# Appendix: Response of two electrons on a sphere along the adiabatic connection

## Model and question

In Hartree atomic units, two electrons of mass $m$ move on a sphere of radius $R$ and repel through the chord $r_{12}=2R\sin(\theta/2)$, where $\theta$ is the angle between them:

$$H=-\frac{\nabla_1^2+\nabla_2^2}{2m}+\frac{\lambda}{r_{12}},\qquad \lambda\ge 0 .$$

Let $E$ be the ground-state energy and $V_{ee}=\langle 1/r_{12}\rangle$, without the factor $\lambda$. The reference system has $m=\lambda=1$ and a radius of 100 bohr.

**Question.** How do $V_{ee}$ and the correlation energy $E_c$ respond if (a) $R$ is doubled, (b) $\lambda$ is halved, (c) $m$ is quadrupled, (d) $\lambda$ is lowered to 0.001, or (e) $R$ is lowered to 0.100 bohr?

## Scaling and signs

The spatial ground state is nodeless and nondegenerate, hence a rotationally invariant singlet. Its density is $2/(4\pi R^2)$ at every coupling, so varying $\lambda$ traces the adiabatic connection with no change of external potential. On functions of $\theta$, $H=h/(mR^2)$ with

$$h=-\partial_\theta^2-\cot\theta\,\partial_\theta+g\,u,\qquad u=\frac{1}{2\sin(\theta/2)},\qquad g=m\lambda R .$$

If $\varepsilon(g)$ is the lowest eigenvalue of $h$, then $E=\varepsilon(g)/(mR^2)$. At fixed $m$ this implies $E(\lambda,R)=\lambda^2E(1,\lambda R)$. The Hellmann–Feynman theorem gives

$$V_{ee}=\frac{\partial E}{\partial\lambda}=\frac{w(g)}{R},\qquad w=\varepsilon'(g). \tag{1}$$

The Kohn–Sham orbital is constant. It has zero kinetic energy and $\langle u\rangle=1$, so the Hartree and exchange energies sum to $\lambda/R$. Therefore

$$E_c=\int_0^\lambda\left[V_{ee}(\lambda')-\frac1R\right]d\lambda'=-\frac{\lambda}{R}f(g),\qquad f=1-\frac{\varepsilon(g)}{g}. \tag{2}$$

Second-order perturbation theory for a ground state gives $\varepsilon''<0$. Thus $w$ decreases from $w(0)=1$, and it stays above $1/2$ because $u\ge 1/2$. The function $f$, the mean of $1-w$ over $[0,g]$, increases with $g$.

## The two limits

**Weak coupling, $g\ll1$.** The unperturbed states $\sqrt{2l+1}\,P_l(\cos\theta)$ have eigenvalues $l(l+1)$. Since $u=\sum_l P_l(\cos\theta)$, their matrix elements of $u$ with the ground state are $(2l+1)^{-1/2}$. Hence $\varepsilon\simeq g-ag^2$, with

$$a=\sum_{l=1}^\infty\frac{1}{l(l+1)(2l+1)}=3-4\ln2 ,$$

$$V_{ee}\simeq\frac1R-2am\lambda,\qquad E_c\simeq-am\lambda^2 . \tag{3}$$

**Strong coupling, $g\gg1$.** The electrons localise opposite each other. With $x=\pi-\theta$, $u\simeq 1/2+x^2/16$, and $h$ becomes a two-dimensional oscillator. Its ground state is $\exp(-\sqrt g\,x^2/8)$, with $\varepsilon\simeq g/2+\sqrt g/2$ and $\langle x^2\rangle=4/\sqrt g$. The leading dropped terms, proportional to $x\partial_x$ and $gx^4$, are of order $g^0$. Then

$$V_{ee}\simeq\frac{1}{2R}+\frac{1}{4\sqrt{m\lambda}\,R^{3/2}},\qquad E_c\simeq-\frac{\lambda}{2R}+\frac{\sqrt{\lambda/m}}{2R^{3/2}} . \tag{4}$$

In each expression the first term belongs to antipodal point charges and the second to zero-point motion.

## Predictions

The reference system has $g$ = 100. Equation (4) gives $V_{ee}$ = 0.005250 hartree and $E_c$ = −0.004500 hartree. The oscillator's root-mean-square angle from the antipode is 0.632 rad, and zero-point motion supplies 4.76% of $V_{ee}$. At fixed $R$, changes of $m$ or $\lambda$ within the strong-coupling range act on $V_{ee}$ through this share.

**(a) Doubled radius.** The prefactors in (1) and (2) halve, while $w$ falls and $f$ rises. So $V_{ee}$ drops below half its value, whereas $|E_c|$ stays above half. By (4), they fall by 50.7% and 48.4%, respectively.

**(b) Halved coupling.** The angular distribution broadens, so $V_{ee}$ rises. Its zero-point term grows by $\sqrt2$, raising the total by 1.97%. Both $\lambda$ and $f$ decrease, so $|E_c|$ loses more than half, namely 52.3%.

**(c) Quadrupled mass.** The prefactors are unchanged and localisation tightens. Both zero-point terms halve: $V_{ee}$ falls by 2.38% and $|E_c|$ rises by 5.56%.

**(d) Weak coupling.** Now $g$ = 0.100, and (3) replaces (4). $V_{ee}$ must rise, but by less than a factor of two because $1/2<w<1$. The predicted rise is 81.8%. The magnitude of $E_c$, now quadratic in $\lambda$, falls to 2.27 × 10⁻⁷ hartree.

**(e) Small sphere.** The value of $g$, and with it the angular wavefunction, is the same as in (d). By (1) and (2), $V_{ee}$ is 1000 times and $E_c$ is 1.00 × 10⁶ times its value in (d). Both grow in magnitude relative to the reference, and $E_c$ approaches the radius-independent limit $4\ln2-3$, or −0.2274 hartree.

## Calculation

With $s=\sin(\theta/2)$, the quadratic form of $h$ is

$$\int_0^1\left[\frac{1-s^2}{4}\,\psi'(s)^2+\frac{g}{2s}\,\psi(s)^2\right]2s\,ds .$$

The polynomials $\phi_n=(n+1)^{-1/2}\sum_{k=0}^n(2k+1)P_k(1-2s)$ are orthonormal with weight $2s$. With $p=\min(n,n')$, they give

$$h_{nn'}=\frac{n(n+2)}{4}\delta_{nn'}+\frac{(p+1)^2}{\sqrt{(n+1)(n'+1)}}\left[\frac{p(p+2)}{4}+g\right].$$

Diagonalising with 20 functions yields $\varepsilon$, and a central difference in $g$ yields $w$. For the reference system, (1) and (2) then give $V_{ee}$ = 0.005250 hartree and $E_c$ = −0.004513 hartree. Each ratio below is the changed value divided by the reference value from the same method.

| Change | $g$ | $V_{ee}$ ratio, predicted | $V_{ee}$ ratio, calculated | $E_c$ ratio, predicted | $E_c$ ratio, calculated |
|---|---|---|---|---|---|
| (a) | 200 | 0.4930 | 0.4930 | 0.5163 | 0.5155 |
| (b) | 50 | 1.020 | 1.020 | 0.4770 | 0.4785 |
| (c) | 400 | 0.9762 | 0.9762 | 1.056 | 1.053 |
| (d) | 0.100 | 1.818 | 1.824 | 5.05 × 10⁻⁵ | 4.79 × 10⁻⁵ |
| (e) | 0.100 | 1818 | 1824 | 50.5 | 47.9 |

Every predicted sign is confirmed. The $V_{ee}$ ratios agree within 1% in all five cases. The $E_c$ ratios agree within 1% for the strong-coupling changes (a)–(c) and differ by 5.5% for the weak-coupling changes (d) and (e).

The calculated $w=RV_{ee}$ falls from near 1 and $f=-RE_c/\lambda$ rises from near 0 toward their common point-charge limit of $1/2$ as $g$ grows; $m$, $\lambda$ and $R$ enter these curves only through $g$. The reference system at $g$ = 100 lies where both vary slowly, with $w$ = 0.525 and $f$ = 0.451, whereas (d) and (e) lie at $g$ = 0.100, on the other side of the crossover. The strong-coupling form of $w$ from (4) follows the calculated curve down to $g$ of order 1 but overshoots at weak coupling, where (3) takes over.

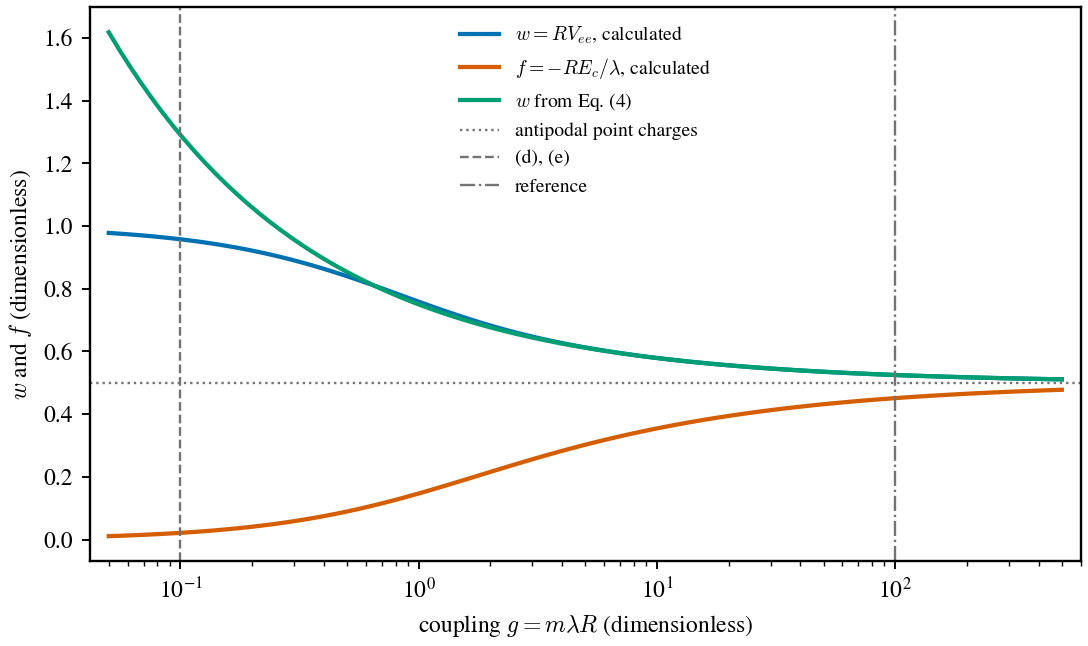

